# Zero-temperature Kondo conductance of a Ge hole dot

For a single Kramers doublet coupled to two leads, the linear conductance at zero temperature is fixed by the mean number of holes in the doublet and by the ratio of the two tunnel rates:

$$
\mathcal G(T=0)=\frac{2e^2}{h}\,\frac{4\Gamma_L\Gamma_R}{(\Gamma_L+\Gamma_R)^2}\,\sin^2\!\left(\frac{\pi n}{2}\right),\qquad 0\le n\le 2 .
$$

The derivation has three parts: reduce the current to the spectral function of the dot, evaluate that function at the Fermi level, and express it through $n$.

## Premises and conventions

**Particles.** We work with holes. The operator $d_\sigma^\dagger$ creates a hole of charge $+e$ in state $\sigma=\uparrow,\downarrow$ of the doublet, where the arrows label the two Kramers partners. Energies are hole energies $\omega$ measured from the equilibrium Fermi level. The number $n=\langle n_\uparrow+n_\downarrow\rangle$ counts holes in this doublet; other dot levels are left out of the model.

**Hamiltonian.** With $c_{\alpha k}$ the two-component operator of Kramers pair $k$ in lead $\alpha=L,R$,

$$
H=\sum_{\alpha k}\varepsilon_{\alpha k}c_{\alpha k}^\dagger c_{\alpha k}+\varepsilon_d\sum_\sigma n_\sigma+Un_\uparrow n_\downarrow+\sum_{\alpha k}\left(c_{\alpha k}^\dagger W_{\alpha k}d+\text{h.c.}\right).
$$

Each $W_{\alpha k}$ is a $2\times2$ matrix, so spin-orbit coupling may rotate the pseudospin during tunnelling.

**Further premises.**

1. There is no magnetic field, and $H$ is time-reversal invariant.
2. The leads are non-interacting, and their tunnel rates do not depend on energy (wide-band limit).
3. The ground state is non-degenerate and connected continuously to that at $U=0$. It is a local Fermi liquid: the retarded interaction self-energy obeys $\operatorname{Im}\Sigma(0)=0$ at $T=0$.
4. The bias goes to zero first, and the temperature afterwards.

## Step 1: the tunnel rates are scalars

The rate matrix of lead $\alpha$ is

$$
\Gamma_\alpha=2\pi\sum_k W_{\alpha k}^\dagger W_{\alpha k}\,\delta(\omega-\varepsilon_{\alpha k}).
$$

It is Hermitian, so $\Gamma_\alpha=a+\mathbf b\cdot\boldsymbol\sigma$ with real $a$ and $\mathbf b$. Time-reversal invariance requires $\sigma_y\Gamma_\alpha^*\sigma_y=\Gamma_\alpha$. Since $\sigma_y\boldsymbol\sigma^*\sigma_y=-\boldsymbol\sigma$, the left side is $a-\mathbf b\cdot\boldsymbol\sigma$. Hence $\mathbf b=0$, and $\Gamma_\alpha$ is a number times the unit matrix.

Two consequences follow:

- The matrices $\Gamma_L$ and $\Gamma_R$ are proportional to each other. With premise 2 their ratio is independent of energy.
- The interaction equals $\frac U2 N(N-1)$ with $N=n_\uparrow+n_\downarrow$. It is therefore invariant under pseudospin rotations, as are the scalar rates. The Green function of the dot is then also a scalar, and $\langle n_\uparrow\rangle=\langle n_\downarrow\rangle=n/2$.

From here on $\Gamma_\alpha$ denotes the number, and $\Gamma=\Gamma_L+\Gamma_R$ is the full width of the level at $U=0$.

## Step 2: from current to spectral function

For non-interacting leads in a steady state, the Meir–Wingreen formula gives the current from lead $\alpha$ into the dot:

$$
I_\alpha=\frac{ie}{h}\sum_\sigma\int d\omega\,\Gamma_\alpha\left\{G^<(\omega)+f_\alpha(\omega)\left[G^r(\omega)-G^a(\omega)\right]\right\}.
$$

Here $f_\alpha$ is the hole distribution in lead $\alpha$. The spectral function is $A=i(G^r-G^a)=-2\operatorname{Im}G^r$, normalised by $\int A\,d\omega/2\pi=1$.

Current conservation gives $I_L=-I_R=I$, so $I=(\Gamma_RI_L-\Gamma_LI_R)/\Gamma$. In this combination the terms with $G^<$ cancel:

$$
I=\frac eh\,\frac{\Gamma_L\Gamma_R}{\Gamma}\sum_\sigma\int d\omega\,(f_L-f_R)\,A(\omega).
$$

A bias $V$ separates the hole electrochemical potentials by $eV$. To first order, $f_L-f_R=eV(-\partial f/\partial\omega)$. This factor is already linear in $V$, so $A$ is taken at equilibrium. As $T\to0$, the function $-\partial f/\partial\omega$ has unit area and concentrates at $\omega=0$. The two pseudospins contribute equally, which gives

$$
\mathcal G=\frac{2e^2}{h}\,\frac{\Gamma_L\Gamma_R}{\Gamma}\,A(0).
$$

## Step 3: the spectral function at the Fermi level

In the wide-band limit,

$$
G^r(\omega)=\frac{1}{\omega-\varepsilon_d+i\Gamma/2-\Sigma(\omega)} .
$$

By premise 3, $\Sigma(0)$ is real. Define the renormalised level $E=\varepsilon_d+\Sigma(0)$. Then

$$
A(0)=-2\operatorname{Im}\frac1{-E+i\Gamma/2}=\frac{\Gamma}{E^2+\Gamma^2/4}.
$$

Define the phase $\delta\in(0,\pi)$ by $E+i\Gamma/2=|E+i\Gamma/2|\,e^{i\delta}$. Its sine obeys $\sin^2\delta=(\Gamma^2/4)/(E^2+\Gamma^2/4)$, and therefore

$$
A(0)=\frac4\Gamma\sin^2\delta .
$$

It remains to find $\delta$ from the occupation.

## Step 4: the Friedel sum rule

At $T=0$ the occupation per pseudospin is

$$
\frac n2=\int_{-\infty}^0\frac{d\omega}{2\pi}A(\omega)=-\frac1\pi\operatorname{Im}\int_{-\infty}^0d\omega\,G^r(\omega).
$$

Differentiating the logarithm of $1/G^r$ gives $\partial_\omega\ln(1/G^r)=G^r(1-\partial_\omega\Sigma)$, or

$$
G^r=\partial_\omega\ln\frac1{G^r}+G^r\,\partial_\omega\Sigma .
$$

### The self-energy term vanishes

Let $\Phi$ be the Luttinger–Ward functional, the sum of closed skeleton diagrams. On the imaginary axis its variation is proportional to $\sum_\sigma\int d\nu\,\Sigma_\sigma(i\nu)\,\delta G_\sigma(i\nu)$.

The interaction $Un_\uparrow n_\downarrow$ conserves each pseudospin species at every vertex. Shifting the frequencies of all lines of one species by the same amount is therefore a change of integration variables, and $\Phi$ does not change. To first order in the shift,

$$
\int_{-\infty}^{\infty}d\nu\,\Sigma(i\nu)\,\frac{dG(i\nu)}{d\nu}=0 .
$$

The derivative includes the jump of $G$ at $\nu=0$, where the lead term in $1/G$ changes from $+i\Gamma/2$ to $-i\Gamma/2$ as $\nu$ goes from positive to negative. The self-energy $\Sigma$ is continuous there because $\operatorname{Im}\Sigma(0)=0$. At large $|\nu|$, $G$ falls as $1/\nu$ while $\Sigma$ tends to a constant, so the boundary terms vanish. Integration by parts gives

$$
\int_{-i\infty}^{i\infty}dz\,F(z)=0,\qquad F(z)=G(z)\,\partial_z\Sigma(z).
$$

Away from the real axis $F$ is analytic, and it falls faster than $1/|z|$. Each half of the contour can therefore be turned onto the negative real axis:

$$
\int_0^{i\infty}dz\,F=-\int_{-\infty}^0d\omega\,F^r,\qquad
\int_{-i\infty}^0dz\,F=\int_{-\infty}^0d\omega\,F^a .
$$

With $F^a=(F^r)^*$, the sum of the two halves is $-2i\operatorname{Im}\int_{-\infty}^0F^r\,d\omega$. Since this sum is zero,

$$
\operatorname{Im}\int_{-\infty}^0d\omega\,G^r\,\partial_\omega\Sigma=0 .
$$

### The logarithm gives the phase

What remains is

$$
\frac n2=-\frac1\pi\left[\arg\frac1{G^r(\omega)}\right]_{-\infty}^{0}.
$$

Causality requires $\operatorname{Im}\Sigma\le0$, so $\operatorname{Im}(1/G^r)=\Gamma/2-\operatorname{Im}\Sigma>0$. The argument stays in the upper half-plane and crosses no branch cut. It equals $\pi$ at $\omega\to-\infty$ and $\arg(-E+i\Gamma/2)=\pi-\delta$ at $\omega=0$. Therefore

$$
\frac n2=\frac{\delta}{\pi},\qquad \delta=\frac{\pi n}{2}.
$$

This is the Friedel sum rule for the doublet.

## Step 5: the conductance and its maximum

Insert $A(0)=(4/\Gamma)\sin^2(\pi n/2)$ into the result of Step 2:

$$
\boxed{\mathcal G(T=0)=\frac{2e^2}{h}\,\frac{4\Gamma_L\Gamma_R}{(\Gamma_L+\Gamma_R)^2}\,\sin^2\!\left(\frac{\pi n}{2}\right)}
$$

At fixed tunnel rates the following hold.

- **Maximum.** On $0\le n\le2$ the factor $\sin^2(\pi n/2)$ reaches 1 at $n=1$ and is smaller elsewhere.
- **Coupling factor.** Since $(\Gamma_L+\Gamma_R)^2-4\Gamma_L\Gamma_R=(\Gamma_L-\Gamma_R)^2$, the coupling factor is at most 1, with equality for $\Gamma_L=\Gamma_R$. The conductance then reaches $2e^2/h$ at $n=1$.
- **Symmetry.** Replacing $n$ by $2-n$ leaves $\mathcal G$ unchanged. A value of $\mathcal G$ below the maximum, with known rates, thus leaves two candidates for $n$.
- **Resonance at the Fermi level.** At $n=1$ the phase is $\delta=\pi/2$, so $E=0$. For $\varepsilon_d=-U/2$, exchanging particles and vacancies maps the wide-band model onto itself and $n$ onto $2-n$, which forces $n=1$. The bare level then lies $U/2$ below the Fermi level, while the renormalised level lies at the Fermi level.

## Numerical illustration: a model Ge hole dot

Take a model Ge hole dot with one isolated Kramers doublet. Its tunnel rates are assumed to be $\Gamma_L=$ 0.2 meV and $\Gamma_R=$ 0.1 meV, and its mean occupation is assumed to be $n=$ 0.9. The results below belong to this model.

1. The coupling factor is $4\Gamma_L\Gamma_R/\Gamma^2=$ 0.889.
2. The occupation factor is $\sin^2(\pi n/2)=$ 0.976.
3. Their product gives $\mathcal G=$ 0.867 in units of $2e^2/h$. With $2e^2/h=$ 77.5 µS, this is $\mathcal G=$ **67.2 µS**.
4. At $n=1$ and the same tunnel rates, the conductance would be 68.9 µS.

The route through the renormalised level confirms the value. The sum rule gives $E=(\Gamma/2)\cot(\pi n/2)=$ 0.0238 meV. Putting this $E$ into $A(0)=\Gamma/(E^2+\Gamma^2/4)$ and then into the formula of Step 2 gives 67.2 µS.

Every curve peaks at $n=1$ and falls symmetrically to zero at $n=0$ and $n=2$. The curves show the zero-temperature conductance against the occupation for three values of $\Gamma_R$, with $\Gamma_L$ held at 0.2 meV; the vertical line marks the occupation of the model dot, $n=$ 0.9. Making the rates more unequal scales the whole curve down and leaves the position of the maximum unchanged.

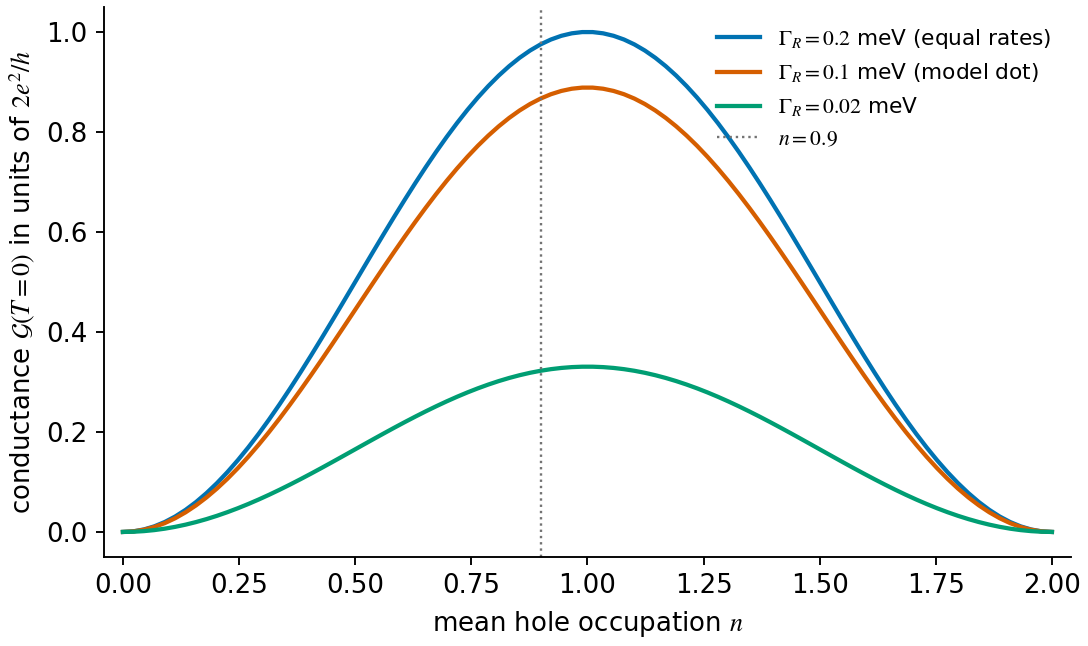

